# A tensioned ribbon stuck at midspan

## Problem 1. The shape of a free side

**Lecturer:** A straight ribbon of rectangular section and thickness $h$ is clamped at both ends, a span $L$ apart, at a height $g$ above a flat substrate. A drying liquid has pulled its middle down and has then evaporated. We take the contact to be one flat stretch of length $L-2s$, centred on midspan, with a free side of length $s$ at each end. We want to know what fixes $s$, and when the ribbon lets go.

Our premises are these:

- The clamps and the substrate are rigid.
- The ribbon is a linearly elastic Euler–Bernoulli beam with small slopes and stress-free side faces. Its bending stiffness per width is $B=Yh^3/12$, where $Y$ is Young's modulus along the ribbon.
- The ribbon carries a tension per width $T>0$, which we hold fixed until Problem 6.
- Adhesion is reversible and has zero range. Each unit area of contact lowers the energy by the work of adhesion $G>0$, and the contact slides without friction.

All forces and energies are per unit width. The coordinate $y$ runs from a clamp at $y=0$ to the contact edge at $y=s$, the deflection $w(y)$ is positive downward, and primes denote derivatives with respect to $y$. *Find $w(y)$ for a given $s$.*

### Solution

**Student:** The bending energy per length is $Bw''^2/2$. But the clamps don't move, so I don't see how the tension enters the energy.

**Lecturer:** The deflected ribbon is longer than the straight one. An element $dy$ acquires the length $\sqrt{1+w'^2}\,dy$, an increase of $w'^2dy/2$ at small slope, and lengthening against a tension $T$ costs $T$ times that increase. One free side therefore stores

$$U=\frac12\int_0^s\left(Bw''^2+Tw'^2\right)dy \tag{1}$$

relative to the straight ribbon.

**Student:** At the clamp I have $w=0$ and $w'=0$, and at the contact edge $w=g$. Why shouldn't the ribbon meet the substrate at an angle, as a string would?

**Lecturer:** Turning through an angle $\theta$ within a length $d$ costs a bending energy of at least $B\theta^2/(2d)$, which diverges as $d$ shrinks. For $B>0$ the slope is therefore continuous. It vanishes in the flat contact, so $w'(s)=0$.

Making (1) stationary with these four end values gives $Bw''''-Tw''=0$. One integration yields

$$Tw'-Bw'''=Q, \tag{2}$$

where the constant $Q$ is the transverse force carried by the free side. Define

$$\ell=\sqrt{\frac BT},\qquad x=\frac{s}{2\ell}=\frac s2\sqrt{\frac TB},\qquad \xi=y-\frac s2 .$$

The slope is the constant $a=Q/T$ plus a combination of $\cosh(\xi/\ell)$ and $\sinh(\xi/\ell)$. It has to vanish at both $\xi=-s/2$ and $\xi=s/2$, which removes the sinh and fixes the cosh:

$$w'=a\left[1-\frac{\cosh(\xi/\ell)}{\cosh x}\right]. \tag{3}$$

**Student:** Then the total drop fixes $a$. Integrating (3) over the side gives $g=a(s-2\ell\tanh x)$, so

$$a=\frac{g}{sD},\qquad D=1-\frac{\tanh x}{x}, \tag{4}$$

and the shape is

$$w=\frac g2+a\left[\xi-\ell\,\frac{\sinh(\xi/\ell)}{\cosh x}\right].$$

But we have neither shown that this is a minimum nor kept it out of the substrate.

**Lecturer:** Add to $w$ any function whose value and slope vanish at both ends. The cross term in (1) is zero because $w$ is stationary, and what remains is the energy (1) of the added function, which is positive. So $w$ is the minimum. Also, $\tanh x<x$ makes $D$ and $a$ positive, and the bracket in (3) is positive between the ends. The deflection thus grows monotonically from $0$ to $g$ and does not cross the substrate.

## Problem 2. The stored energy

**Lecturer:** *Evaluate $U$ for this shape.*

### Solution

**Student:** That means squaring (3) and its derivative and integrating both.

**Lecturer:** Equation (2) saves that work. Integrate the bending term by parts:

$$U=\frac12\Big[Bw''w'\Big]_0^s+\frac12\int_0^s w'\left(Tw'-Bw'''\right)dy .$$

The boundary term vanishes with the slopes. The factor in parentheses is the constant $Q$, and the slope integrates to $g$. Hence $U=Qg/2$, and with $Q=Ta$,

$$U=\frac{Tg^2}{2sD}=\frac{Tg^2}{2\,(s-2\ell\tanh x)}. \tag{5}$$

**Student:** A string that drops by $g$ over a length $s$ stores $Tg^2/(2s)$. Your result has the same form, so where has the bending energy gone?

**Lecturer:** It is in the denominator. The ribbon stores as much as a string whose length is reduced by $2\ell\tanh x$. Since that reduction is positive, the ribbon stores more than a string of the same length and tension.

## Problem 3. The adhesion equilibrium

**Lecturer:** *Let the contact edges move, and find the condition that fixes $s$.*

### Solution

**Student:** The free side pulls up on the edge with the force $Q$. I would balance $Q$ against $G$, which is also a force per width.

**Lecturer:** The displacement that belongs to $Q$ is a change of height, and the edge stays at $w=g$ as it advances or retreats. The variable that changes is $s$, so we need the derivative of the energy with respect to $s$. Relative to the straight, unattached ribbon the total energy is

$$W(s)=2U(s)-G\,(L-2s). \tag{6}$$

Define the energy release rate of one edge as $R=-dU/ds$ at fixed $T$, $B$ and $g$. Then

$$\frac{dW}{ds}=2\,(G-R). \tag{7}$$

**Student:** So the two edges bring a factor of two to both terms, and equilibrium is $R=G$. To get $R$, I differentiate the denominator of (5). With $dx/ds=1/(2\ell)$,

$$\frac{d}{ds}\left(s-2\ell\tanh x\right)=1-\operatorname{sech}^2x=\tanh^2x .$$

**Lecturer:** That gives the equilibrium condition:

$$\boxed{\,G=R=\frac{T g^2\tanh^2x}{2s^2\left(1-\dfrac{\tanh x}{x}\right)^2},\qquad x=\frac s2\sqrt{\frac TB}\,} \tag{8}$$

Where $R>G$, the energy falls as $s$ grows and the ribbon peels. Where $R<G$, it falls as $s$ shrinks and the contact spreads.

**Student:** I distrust that. Adhesion acts at the edge, yet (8) contains the whole length of the side. How does the edge know about $s$?

**Lecturer:** Through its curvature. Differentiating (3) gives $w''(s)=-(a/\ell)\tanh x$ on the free side of the edge. With $B/\ell^2=T$,

$$\tfrac12B\,w''(s)^2=\tfrac12Ta^2\tanh^2x=R .$$

Equilibrium is thus a local statement: the bending energy per area just outside the contact equals the work of adhesion. The length of the side and the tension enter by setting that curvature.

## Problem 4. The two limits and the root between them

**Lecturer:** *Find the limits of (8) for small and large $x$. Then show that (8) has a single solution $s_*$, and bracket it.*

### Solution

**Student:** If I let $T$ go to zero, the prefactor in (8) vanishes. That would leave a ribbon without tension no means of peeling.

**Lecturer:** The denominator vanishes as well. For small $x$ we have $\tanh x=x-x^3/3+\dots$, so $D\to x^2/3$ and $\tanh^2x/D^2\to9/x^2$. Inserting $x^2=s^2T/(4B)$ cancels the tension and leaves the bending limit

$$R\to R_b=\frac{18Bg^2}{s^4}\qquad(x\to0). \tag{9}$$

For large $x$, both $\tanh x$ and $D$ tend to one, which gives the membrane limit

$$R\to R_m=\frac{Tg^2}{2s^2}\qquad(x\to\infty). \tag{10}$$

**Student:** Now $B$ has dropped out, although you just told me that $R$ is the bending energy density at the edge.

**Lecturer:** For large $x$, the slope (3) at a distance $d$ from the nearer end tends to $a(1-e^{-d/\ell})$, with $a\to g/s$. The ribbon turns through the angle $a$ within a layer of width $\ell$. Its curvature at the edge is $a/\ell$ in magnitude, whose square grows as $1/B$ when $B$ is reduced. The product $B(a/\ell)^2/2=Ta^2/2$ stays finite.

**Student:** Bending and stretching energies add in (1). Why not add (9) and (10) and forget the hyperbolic functions?

**Lecturer:** Each limit belongs to its own shape, whereas the ribbon has one shape that has to serve both terms. To compare, introduce

$$f(x)=x\coth x-1=\frac{xD}{\tanh x}.$$

Then $R/R_m=x^2/f^2$ and $R_b/R_m=9/x^2$, from which these ratios follow:

| $x$ | $R/R_b$ | $R/R_m$ | $R/(R_b+R_m)$ |
|---|---|---|---|
| 1 | 1.13 | 10.2 | 1.02 |
| 3 | 2.22 | 2.22 | 1.11 |
| 5 | 4.34 | 1.56 | 1.15 |
| 10 | 13.7 | 1.23 | 1.13 |

The sum falls short in each row. At $x=3$, where the two limits are equal, each gives less than half of $R$.

**Student:** But (8) has $s$ both inside and outside the hyperbolic functions. It might have several roots.

**Lecturer:** Put $s=2\ell x$ into $R=R_mx^2/f^2$. This gives $R=T^2g^2/(8Bf^2)$, so (8) becomes

$$f(x)=\frac{T}{T_a},\qquad T_a=\frac{\sqrt{8BG}}{g}. \tag{11}$$

The right side is free of $s$. For the left side use the partial fraction expansion of the hyperbolic cotangent,

$$f(x)=\sum_{n=1}^\infty\frac{2x^2}{x^2+n^2\pi^2}. \tag{12}$$

Each term increases with $x$, so $f$ rises monotonically from zero, and it grows without bound because $x\coth x>x$. Equation (11) therefore has a single root. Moreover, $R$ decreases strictly with $s$. By (7), $W(s)$ is strictly convex, and the root $s_*$ is its minimum.

**Student:** Can I at least use the two limits as estimates? Setting $R_b=G$ and $R_m=G$ gives the lengths

$$s_b=\left(\frac{18Bg^2}{G}\right)^{1/4},\qquad s_m=g\sqrt{\frac{T}{2G}} .$$

**Lecturer:** Both are lower bounds. Dropping $x^2$ from the denominators of (12) and using $\sum n^{-2}=\pi^2/6$ gives $f<x^2/3$. Next,

$$f=x-1+\frac{2x}{e^{2x}-1},$$

and the last term lies between zero and one, so $x-1<f<x$. Now insert $f=T/T_a$ and multiply the resulting bounds on $x$ by $2\ell$. Since $s_b=2\ell\sqrt{3T/T_a}$ and $s_m=2\ell\,T/T_a$,

$$\max(s_b,s_m)<s_*<s_m+2\ell . \tag{13}$$

**Student:** Raising $T$ raises $x$ but shortens $\ell$. So it isn't obvious that tension lengthens the free side.

**Lecturer:** Divide (11) by $T$ and use (12):

$$\sum_{n=1}^\infty\frac{2}{T+4\pi^2n^2B/s_*^2}=\frac{g}{\sqrt{8BG}} .$$

A larger $T$ lowers every term, and a larger $s_*$ raises every term. To keep the sum fixed, $s_*$ has to grow with $T$. The same equation shows that $s_*$ grows with $g$ and falls with $G$.

The free side stays close to $s_b$ at low tension and approaches $s_m$ from above at high tension, as you see in the plot of $s_*/s_b$ against $T/T_a$ at fixed $B$, $g$ and $G$. Where the two lower bounds cross, at $T=3T_a$, the root exceeds both by a factor of 1.33. From there on it almost coincides with the upper bound $s_m+2\ell$ of (13).

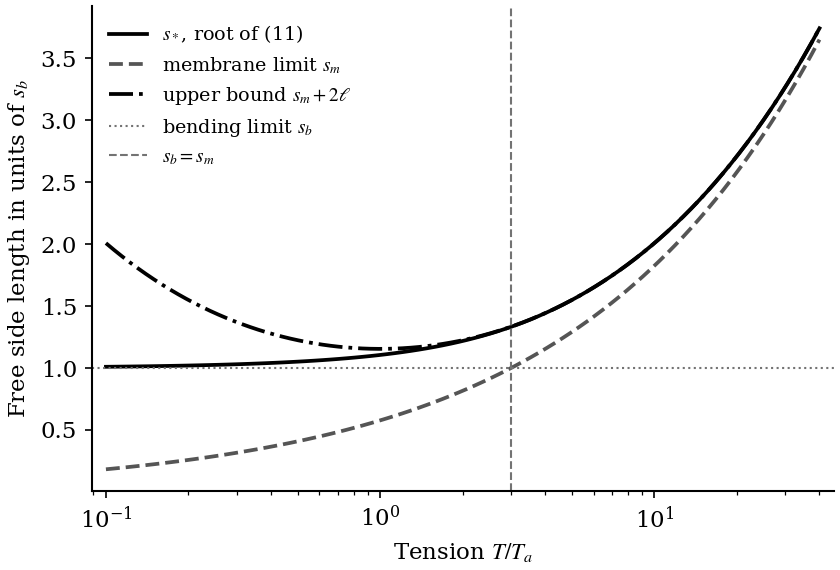

## Problem 5. Which spans stay stuck

**Lecturer:** *At fixed tension, find the spans for which a stuck equilibrium exists. Find also the spans for which it has less energy than the straight ribbon.*

### Solution

**Student:** The span doesn't appear in (8). That seems to say that every ribbon sticks.

**Lecturer:** The two free sides have to fit into the span, so $s\le L/2$. If $L>2s_*$, the minimum of $W$ lies within that range, and the ribbon keeps a contact of length $L-2s_*$. If $L<2s_*$, then $R>G$ for every allowed $s$, and the contact shrinks to nothing. A contact of zero length holds no adhesion energy, and scaling down the deflection then lowers (1) steadily to zero, so the ribbon returns to the straight state. The detachment span is

$$L_c=2s_* . \tag{14}$$

**Student:** I would have asked whether $W$ is negative. Isn't that the same condition?

**Lecturer:** It is a stronger one. Dividing (5) by (8) gives $U/G=s_*D/\tanh^2x$ at equilibrium. By (6), $W(s_*)<0$ requires $L>L_e$, where

$$L_e=2s_*\left(1+\frac{D}{\tanh^2x}\right). \tag{15}$$

This tends to $8s_*/3$ in the bending limit and to $4s_*$ in the membrane limit. For $L_c<L<L_e$ the stuck ribbon has more energy than the straight one, but it sits in a minimum of $W(s)$, and peeling it costs energy. The state is metastable. Because the liquid has already made the contact, release without a supply of energy is decided by (14).

## Problem 6. The tension added by sticking

**Student:** I object to the fixed tension. In Problem 1 you said that the ribbon gets longer. Between rigid clamps that must raise $T$.

**Lecturer:** It does, and that is the next problem. *Let the straight ribbon have the tension $T_0\ge0$. Find the tension in the stuck state, decide whether (8) survives, and find the detachment span.*

### Solution

**Lecturer:** Each side gains the length $\frac12\int_0^s w'^2dy$, so the two together gain $\Delta=\int_0^s w'^2dy$. Squaring (3) and integrating gives

$$\Delta=a^2s\left[1-\frac{2\tanh x}{x}+\frac{\operatorname{sech}^2x}{2}+\frac{\tanh x}{2x}\right],$$

which with (4) is

$$\Delta=\frac{g^2}{s}\,\varphi(x),\qquad \varphi=\frac{3D-\tanh^2x}{2D^2}. \tag{16}$$

The factor $\varphi$ tends to $6/5$ for small $x$ and to $1$ for large $x$. Since the contact slides without friction, the tension is uniform along the span, and the added strain is $\Delta/L$. Thus

$$T=T_0+\frac{Yh\,\Delta}{L}. \tag{17}$$

At a given $s$ the length $\Delta$ is bounded, so $T$ minus the right side changes sign as $T$ runs from zero to infinity. Equation (17) therefore has a solution.

**Student:** Then $T$ depends on $s$, and our derivative at fixed $T$ has missed a term.

**Lecturer:** We can test that on the full energy. Let $E_b$ be the bending energy of both sides. The work of stretching is the integral of (17) over the added length, so

$$W=E_b+T_0\Delta+\frac{Yh\,\Delta^2}{2L}-G(L-2s).$$

For any trial value of $T$, completing the square gives

$$T_0\Delta+\frac{Yh\,\Delta^2}{2L}=T\Delta-\frac{L(T-T_0)^2}{2Yh}+\frac{L}{2Yh}\left(T-T_0-\frac{Yh\,\Delta}{L}\right)^2 .$$

The last term is non-negative, and Problem 1 showed that $E_b+T\Delta\ge2U(T,s)$ for any shape. Hence $W\ge F(T,s)$ for every shape and every $T>0$, where

$$F(T,s)=2U(T,s)-\frac{L(T-T_0)^2}{2Yh}-G(L-2s). \tag{18}$$

Equality holds when the shape is that of Problem 1 and $T$ obeys (17). The least energy at a given $s$ is therefore the maximum of $F$ over $T$.

**Student:** And at that maximum $\partial F/\partial T=0$. My missing term is $(\partial F/\partial T)\,dT/ds$, so it vanishes, and (7) still holds.

**Lecturer:** So (8) survives, provided that $T$ is the tension of the stuck state. The stability argument survives too: $F$ is strictly convex in $s$ for each $T$, and the maximum of such functions is strictly convex.

To solve, let $x$ be the unknown. Equation (11) gives $T=T_af(x)$, and the definition of $x$ gives $s=2x\sqrt{B/T}$. Then (17) is a single equation for $x$:

$$T_af(x)=T_0+\frac{Yhg^2\varphi(x)}{L\,s(x)},\qquad s(x)=2x\sqrt{\frac{B}{T_af(x)}} . \tag{19}$$

At the detachment span, $L=2s$. Using $s^2=4Bx^2/T$ and $B=Yh^3/12$ in (19), we get

$$T_0=T_af(x)\left[1-\frac{3g^2\varphi(x)}{2h^2x^2}\right],\qquad L_c=2s(x). \tag{20}$$

**Student:** Now the tension depends on the span. Couldn't there be several thresholds?

**Lecturer:** At fixed $s$, the energy $U$ is a minimum over shapes of expressions linear in $T$, so it is concave in $T$. Its derivative $\partial U/\partial T=\Delta/2$ cannot increase with $T$, which means that $\varphi$ cannot increase with $x$. The bracket in (20) therefore increases with $x$, as does $f$, and (20) has a single root for each $T_0\ge0$. The release rate at $s=L/2$ exceeds $G$ for short spans, because $R>R_b$, and it tends to zero for long spans. So spans below $L_c$ let go and spans above $L_c$ can stay stuck.

## Problem 7. A strained silicon nanowire after removal of the buried oxide

**Lecturer:** A model nanowire of rectangular section is cut along $[110]$ from a strained $(001)$ silicon film. The buried oxide is etched away between two rigid anchors, and the drying rinse pulls the wire onto the substrate. We assume a thickness $h$ of 30 nm, an oxide thickness, and hence a gap, $g$ of 50 nm, a biaxial tensile strain $\varepsilon_0$ of 0.8 % in the film, and a work of adhesion $G$ of 0.1 J/m². The results belong to this model, with the premises of Problem 1.

For the elastic constants of silicon take the compiled values (Oses 2018): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa.

*(a) Find $B$ and $T_0$. (b) Find the free side length for a span of 3000 nm, first at the fixed tension $T_0$ and then with stretching. (c) Find the detachment span with and without the film strain, and decide what happens to a span of 1700 nm. (d) Find the work of adhesion below which the wire of part (b) lets go.*

### Solution

**Student:** You haven't given me the width. And the film is strained biaxially, so I would use a biaxial modulus.

**Lecturer:** The elastic energy and the adhesion energy are both proportional to the width, so it cancels. As for the modulus, cutting the wire frees its side faces, and in our beam model the transverse stress is then zero. The anchors keep the length, and with it the axial strain $\varepsilon_0$. We need Young's modulus along $[110]$.

A uniaxial stress $\sigma$ in that direction has the components $\sigma_{11}=\sigma_{22}=\sigma_{12}=\sigma/2$ in the cube axes. Hooke's law for a cubic crystal gives the tensor strains

$$\varepsilon_{11}=\varepsilon_{22}=\frac{\sigma\,C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad \varepsilon_{12}=\frac{\sigma}{4C_{44}} .$$

The strain along the wire is $(\varepsilon_{11}+\varepsilon_{22})/2+\varepsilon_{12}$, so

$$\frac1Y=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac{1}{4C_{44}} .$$

**Student:** For (a), then, $Y$ is 169 GPa, the stiffness $B=Yh^3/12$ is 3.80 × 10⁻¹³ J, and the initial tension $T_0=Y\varepsilon_0h$ is 40.5 N/m.

For (b), the scale $T_a$ is 11.0 N/m. At the fixed tension $T_0$, equation (11) reads $f(x)$ = 3.68, with the root $x$ = 4.68. The length $\ell$ is 96.8 nm, so $s_*$ is 905.4 nm. With $x$ above three, couldn't I have used the membrane limit?

**Lecturer:** It gives $s_m$ = 712 nm, which is short by 21 %. The bending limit gives $s_b$ = 643 nm, short by 29 %. The upper bound in (13), which adds the two bending layers to the membrane length, is 905.6 nm and lies within one nanometre of the root.

Now include stretching. Equation (19) has the root $x$ = 5.12. The tension rises to 45.5 N/m, and each free side lengthens to 937 nm. That leaves a contact 1127 nm long. The largest slope, which by (3) is $a(1-\operatorname{sech}x)$, equals 0.0655.

**Student:** When I put this state into (18), I get $W$ = 3.10 × 10⁻⁸ J/m. That is positive, so the straight wire has less energy.

**Lecturer:** This is a metastable state of the kind found in Problem 5. To peel the wire, you have to take $s$ to $L/2$. Solving (17) with (16) at that length gives $x$ = 8.03 and a tension of 43.5 N/m, and (18) then gives 8.02 × 10⁻⁸ J/m. Symmetric peeling thus has to climb a barrier of 4.93 × 10⁻⁸ J/m, and without that energy the wire stays down.

**Student:** For (c), equation (20) has the root $x$ = 5.36, and the detachment span is 1907 nm. The fixed-tension result (14) would have been 1811 nm. For the unstrained wire I would set $T=0$ and take $2s_b$, which is 1286 nm.

**Lecturer:** The unstrained wire has $T_0=0$, but it is under tension once it is stuck. The bracket in (20) must vanish, so $x^2=3g^2\varphi(x)/(2h^2)$, with the root $x$ = 2.20. The tension is then 13.8 N/m, and the detachment span is 1458 nm. The film strain therefore lengthens the detachment span by a factor of 1.31. A span of 1700 nm lies between the two thresholds: the unstrained wire stays stuck, and the strained wire lets go.

**Student:** For (d), the contact disappears when the release rate at $s=L/2$ exceeds $G$. We already have $x$ and $T$ at that length, and they don't depend on $G$, because (17) doesn't contain it.

**Lecturer:** So insert them in (8), which gives a release rate of 0.0316 J/m². The strained model wire of span 3000 nm frees itself after drying if its work of adhesion is brought below that value, which is 32 % of the one we assumed.